\section*{Conventions}

A spherical particle of radius $R$ faces a plane wall. The gap between the two surfaces is $h$, and $c(h)$ is the number of particle centres per volume. The interaction energy is $W(h)$, the diffusivity along $h$ is $D(h)>0$, the absolute temperature is $T$, and $k_B$ is the Boltzmann constant. The flux $J$ counts particles per area and time and is positive towards the wall, that is, towards smaller $h$. A prime denotes $d/dh$.

The energy has one highest maximum $W_m=W(h_m)$. Its curvature is stated as the positive number $K=-W''(h_m)$. The wall is perfectly absorbing: $c=0$ at a gap $h_0<h_m$. At a gap $h_1>h_m$ the energy is zero and the concentration is $c_b$. The attachment velocity is $k_a=J/c_b$.

\section*{Problem 1: The flux in an energy landscape}

Particles diffuse and are driven by the force $-W'$. Their drift velocity is $-\mu W'$ with mobility $\mu$.

(a) Find $\mu$ from the condition that a Boltzmann distribution carries no flux.

(b) Write $J$ as a single derivative.

\subsection*{Solution}

(a) The flux towards larger $h$ is $-Dc'-\mu cW'$, so
\begin{equation}
J=Dc'+\mu cW'.
\end{equation}
For $c\propto e^{-W/k_BT}$ the gradient is $c'=-cW'/k_BT$. The flux then vanishes for every $W'$ if $\mu=D/k_BT$, which is the Einstein relation. Hence
\begin{equation}
J=D\left(c'+\frac{cW'}{k_BT}\right).
\label{eq:flux}
\end{equation}

(b) Define $\psi=c\,e^{W/k_BT}$. The product rule gives
\begin{equation}
\psi'=e^{W/k_BT}\left(c'+\frac{cW'}{k_BT}\right),
\end{equation}
and comparison with \eqref{eq:flux} yields
\begin{equation}
J=D\,e^{-W/k_BT}\,\psi'.
\label{eq:psi}
\end{equation}
A flux therefore requires a gradient of $\psi$, while a constant $\psi$ is equilibrium.

\section*{Problem 2: The attachment velocity as an integral}

The concentration is steady, and particles are neither created nor lost between $h_0$ and $h_1$.

(a) Express $k_a$ through $W$ and $D$.

(b) Find $\psi(h)/c_b$.

(c) Check the result for $W=0$ and constant $D$.

\subsection*{Solution}

(a) Conservation in the steady state makes $J$ independent of $h$. Equation \eqref{eq:psi} gives $\psi'=J\,e^{W/k_BT}/D$. The boundary values are $\psi(h_0)=0$, because $c=0$ there, and $\psi(h_1)=c_b$, because $W=0$ there. Integration from $h_0$ to $h_1$ gives
\begin{equation}
c_b=J\int_{h_0}^{h_1}\frac{e^{W(h)/k_BT}}{D(h)}\,dh ,
\end{equation}
and therefore
\begin{equation}
k_a=\left[\int_{h_0}^{h_1}\frac{e^{W(h)/k_BT}}{D(h)}\,dh\right]^{-1}.
\label{eq:exact}
\end{equation}
The integral is a resistance, to which each layer $dh$ adds its own part in series.

(b) Integration from $h_0$ to $h$ gives
\begin{equation}
\frac{\psi(h)}{c_b}=k_a\int_{h_0}^{h}\frac{e^{W(s)/k_BT}}{D(s)}\,ds .
\label{eq:profile}
\end{equation}
This is the share of the resistance that lies between the wall and $h$.

(c) The integral becomes $(h_1-h_0)/D$, so $k_a=D/(h_1-h_0)$. This is Fick's law for a linear concentration profile.

\section*{Problem 3: The barrier law}

The maximum is high and narrow: $W_m\gg k_BT$, and the width
\begin{equation}
\sigma=\sqrt{\frac{k_BT}{K}}
\label{eq:sigma}
\end{equation}
is small compared with $h_m-h_0$, with $h_1-h_m$ and with the distance over which $D$ changes. Evaluate \eqref{eq:exact}.

\subsection*{Solution}

The first derivative vanishes at the maximum, so the Taylor expansion to second order is
\begin{equation}
W(h)\simeq W_m-\tfrac12K(h-h_m)^2 .
\end{equation}
The factor $e^{W/k_BT}$ is then a Gaussian of standard deviation $\sigma$ centred on $h_m$. Across this width $D$ has the value $D(h_m)$, written $D$ from here on, and it leaves the integral. The limits lie many widths away and are moved to infinity:
\begin{equation}
\int_{h_0}^{h_1}\frac{e^{W/k_BT}}{D(h)}\,dh
\simeq\frac{e^{W_m/k_BT}}{D}\int_{-\infty}^{\infty}e^{-Ku^2/2k_BT}\,du
=\frac{e^{W_m/k_BT}}{D}\sqrt{\frac{2\pi k_BT}{K}} .
\end{equation}
The reciprocal is the colloidal barrier law,
\begin{equation}
\boxed{\,k_a=D\,\sqrt{\frac{K}{2\pi k_BT}}\;\exp\!\left(-\frac{W_m}{k_BT}\right)\,}
\label{eq:law}
\end{equation}
The root has the unit of an inverse length, so $k_a$ is a velocity. By Laplace's theorem the ratio of \eqref{eq:law} to \eqref{eq:exact} tends to 1 when all energies are multiplied by a factor that grows without bound. The theorem requires that $W$ is twice continuously differentiable, that its highest value on the interval is reached at $h_m$ alone, that $K>0$, and that $D(h)$ is continuous and positive.

\section*{Problem 4: Two checks on the prefactor}

Take a parabolic maximum and constant $D$.

(a) Find the concentration at the top of the barrier and recover \eqref{eq:law} from the flux there.

(b) The parabola is now cut off at a distance $\ell$ on either side of $h_m$, and the resistance outside is left out. By which factor does $k_a$ change?

\subsection*{Solution}

(a) With the limits at infinity, \eqref{eq:profile} becomes
\begin{equation}
\frac{\psi(h)}{c_b}=\frac12\left[1+\operatorname{erf}\!\left(\frac{h-h_m}{\sqrt2\,\sigma}\right)\right].
\label{eq:erf}
\end{equation}
At the top this equals $1/2$, so
\begin{equation}
c(h_m)=\tfrac12\,c_b\,e^{-W_m/k_BT}.
\end{equation}
The concentration at the top is half the Boltzmann value, because half of the resistance lies on each side. The force vanishes at $h_m$, so the flux there is purely diffusive, $J=Dc'(h_m)$. Since $W'(h_m)=0$, also $c'(h_m)=\psi'(h_m)\,e^{-W_m/k_BT}$. The derivative of \eqref{eq:erf} at $h_m$ is $\psi'(h_m)=c_b/(\sqrt{2\pi}\,\sigma)$, and
\begin{equation}
\frac{J}{c_b}=\frac{D}{\sqrt{2\pi}\,\sigma}\,e^{-W_m/k_BT},
\end{equation}
which is \eqref{eq:law} with $\sigma$ from \eqref{eq:sigma}.

(b) The Gaussian integral from $-\ell$ to $\ell$ is $\sqrt{2\pi}\,\sigma\operatorname{erf}(\ell/\sqrt2\,\sigma)$. The velocity is thus multiplied by $1/\operatorname{erf}(\ell/\sqrt2\,\sigma)$. For $\ell=3\sigma$ this factor is 1.0027.

\section*{Problem 5: Height and curvature of a colloidal barrier}

The particle and the wall carry charge of the same sign. Their energy is modelled as a screened repulsion plus the van der Waals attraction between a sphere and a plane in the Derjaguin form:
\begin{equation}
W(h)=B\,e^{-h/\lambda}-\frac{AR}{6h},\qquad A,B>0 .
\label{eq:dlvo}
\end{equation}
Here $\lambda$ is the screening length and $A$ the Hamaker constant. Use $x=h/\lambda$ and $a=AR/(6B\lambda)$.

(a) Locate the maximum and state when $W_m>0$.

(b) Find $W_m$ and $K$.

(c) Where is $W$ positive?

\subsection*{Solution}

(a) In scaled form $W/B=e^{-x}-a/x$, and
\begin{equation}
\frac{1}{B}\frac{dW}{dx}=\frac{a-x^2e^{-x}}{x^2}.
\end{equation}
The function $x^2e^{-x}$ rises from 0 to $4/e^2$ at $x=2$ and then falls towards 0. For $a<4/e^2$ there are two stationary points. At the smaller one the slope of $W$ changes from positive to negative, so it is the maximum:
\begin{equation}
x_m^2e^{-x_m}=a,\qquad 0<x_m<2 .
\label{eq:xm}
\end{equation}
Inserting $e^{-x_m}=a/x_m^2$ into $W$ gives
\begin{equation}
W_m=aB\,\frac{1-x_m}{x_m^2}.
\label{eq:Wm}
\end{equation}
This is positive for $x_m<1$, which by \eqref{eq:xm} means $a<1/e$.

(b) The height is \eqref{eq:Wm}. The second derivative is
\begin{equation}
\frac1B\frac{d^2W}{dx^2}=e^{-x}-\frac{2a}{x^3},
\end{equation}
and at $x_m$ it equals $-a(2-x_m)/x_m^3$. Since $d^2/dh^2=\lambda^{-2}d^2/dx^2$,
\begin{equation}
K=\frac{aB}{\lambda^2}\,\frac{2-x_m}{x_m^3}.
\label{eq:K}
\end{equation}

(c) The sign of $W$ is that of $xe^{-x}-a$. The function $xe^{-x}$ has its maximum $1/e$ at $x=1$. For $a<1/e$ the energy is therefore positive between the two roots of $xe^{-x}=a$ and negative outside them. The larger root $x_1$ gives the outer gap $h_1=\lambda x_1$ at which $W=0$.

\section*{Problem 6: Silica near a polyethersulfone pore wall}

A silica particle in water approaches a negatively charged polyethersulfone pore wall. The model takes the particle as negatively charged too, the wall as plane, and \eqref{eq:dlvo} as valid at all gaps used. The diffusivity is assumed to follow
\begin{equation}
D(h)=D_\infty\frac{h}{h+R},\qquad D_\infty=\frac{k_BT}{6\pi\eta R},
\label{eq:D}
\end{equation}
where $\eta$ is the viscosity and $D_\infty$ the Stokes--Einstein value. The data are:

\begin{center}
\begin{tabular}{lll}
Quantity & Value & Status\\
\hline
Temperature $T$ & 298 K & given\\
Particle radius $R$ & 50 nm & given\\
Hamaker constant $A$ & 60 meV & assumed\\
Screening length $\lambda$ & 3 nm & assumed\\
Repulsion amplitude $B/k_BT$ & 40 & assumed\\
Viscosity $\eta$ & 0.001 Pa\,s & assumed\\
Absorbing gap $h_0$ & 0.3 nm & assumed
\end{tabular}
\end{center}

(a) Find the barrier and the attachment velocity.

(b) Compare with the integral \eqref{eq:exact}.

\subsection*{Solution}

(a) The parameter is $a=$ 0.162, which is below $1/e$, so a positive barrier exists. Equation \eqref{eq:xm} gives $x_m=$ 0.523, hence $h_m=$ 1.57 nm. From \eqref{eq:Wm} and \eqref{eq:K},
\begin{equation}
\frac{W_m}{k_BT}=11.3,\qquad K=191\ \mathrm{meV/nm^2}.
\end{equation}
The width \eqref{eq:sigma} is 0.367 nm. The absorbing gap lies 3.46 widths inside the maximum, and the outer gap $h_1=$ 8.62 nm lies 19.2 widths outside it. Equation \eqref{eq:D} gives $D_\infty=$ 4.37 $\mu$m$^2$/s and, at the barrier, $D=$ 0.133 $\mu$m$^2$/s. The barrier law \eqref{eq:law} then yields
\begin{equation}
k_a=1.79\ \mathrm{nm/s}.
\end{equation}

(b) Numerical integration of \eqref{eq:exact} with the full $W(h)$ and $D(h)$ gives 1.77 nm/s. The ratio of the law to the integral is 1.013. If all energies are multiplied by 50 at fixed temperature, the ratio becomes 1.00022, in accord with the limit stated in Problem 3.

\section*{Problem 7: Retention in the pore}

The particles of Problem 6 flow through a cylindrical pore of length $L=$ 0.2 mm. Their centres can reach the radius $b=$ 500 nm, at which $h=0$, and move along the pore with the mean speed $U=$ 0.05 mm/s. Axial diffusion is left out, attached particles stay and do not alter the wall, and the particles held in the thin wall layer are left out of the balance.

(a) Show that $\psi$ is nearly uniform between $h_1$ and the axis if removal per volume is the same throughout the cross-section.

(b) Find the retained fraction.

(c) By how much must the barrier fall, at unchanged $D$ and $K$, for half of the particles to be retained?

\subsection*{Solution}

(a) Uniform removal makes the outward flux at radius $r$ equal to $Jr/b$, which does not exceed the wall flux $J$. Beyond $h_1$ the energy is negative, so $e^{W/k_BT}<1$. Equations \eqref{eq:psi} and \eqref{eq:D} then bound the rise of $\psi$ from $h_1$ to the axis:
\begin{equation}
\frac{\Delta\psi}{c_b}<k_a\int_{h_1}^{b}\frac{dh}{D(h)}
=\frac{k_a}{D_\infty}\left[b-h_1+R\ln\frac{b}{h_1}\right].
\label{eq:bound}
\end{equation}
The right side is 0.0284 \%. The concentration $c_b$ is accordingly taken as that of the flowing liquid at each position $z$ along the pore.

(b) A slice of length $dz$ loses particles through its wall area $2\pi b\,dz$:
\begin{equation}
\pi b^2U\,\frac{dc_b}{dz}=-2\pi b\,k_ac_b .
\end{equation}
The solution gives the retained fraction
\begin{equation}
1-\frac{c_b(L)}{c_b(0)}=1-\exp\!\left(-\frac{2k_aL}{bU}\right),
\label{eq:ret}
\end{equation}
which is 2.82 \% for this model pore.

(c) Half retention requires $2k_aL/(bU)=\ln2$, so the attachment velocity must be
\begin{equation}
k_{1/2}=\frac{bU\ln2}{2L}=43.3\ \mathrm{nm/s}.
\end{equation}
At this velocity the bound \eqref{eq:bound} is 0.689 \%. With $D$ and $K$ unchanged, \eqref{eq:law} gives the required reduction
\begin{equation}
\frac{\Delta W}{k_BT}=\ln\frac{k_{1/2}}{k_a}=3.19.
\end{equation}
The barrier must fall from 11.3 to 8.11 in units of $k_BT$. The retained fraction then rises from 2.82 \% to one half.

How sharply does retention depend on the height of the barrier? The plot shows the retained fraction \eqref{eq:ret}, with $k_a$ from \eqref{eq:law}, against $W_m/k_BT$ for $L=$ 0.2 mm, $b=$ 500 nm and $U=$ 0.05 mm/s, with $T$, $D$ and $K$ held at their values from Problem 6. Retention falls from nearly complete to nearly zero across the plotted range, and the marked lines show the model barrier and the lower one at which half of the particles are retained.

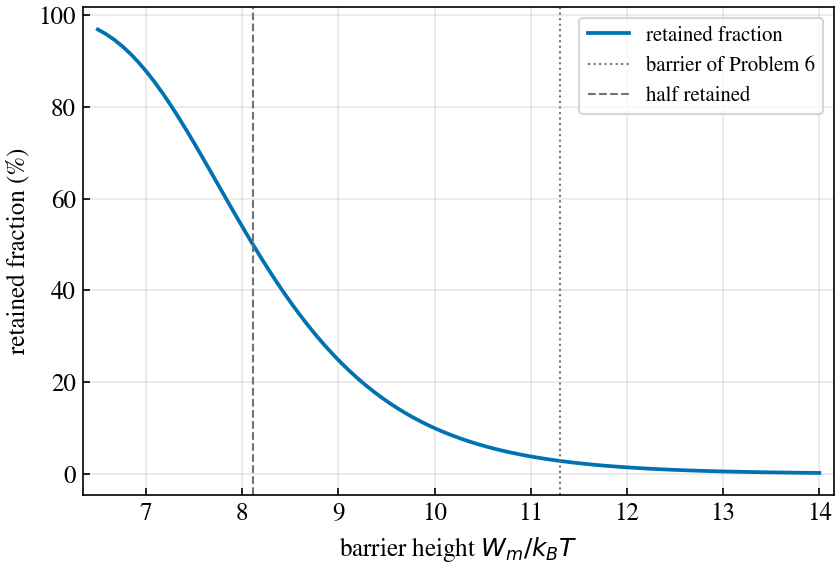

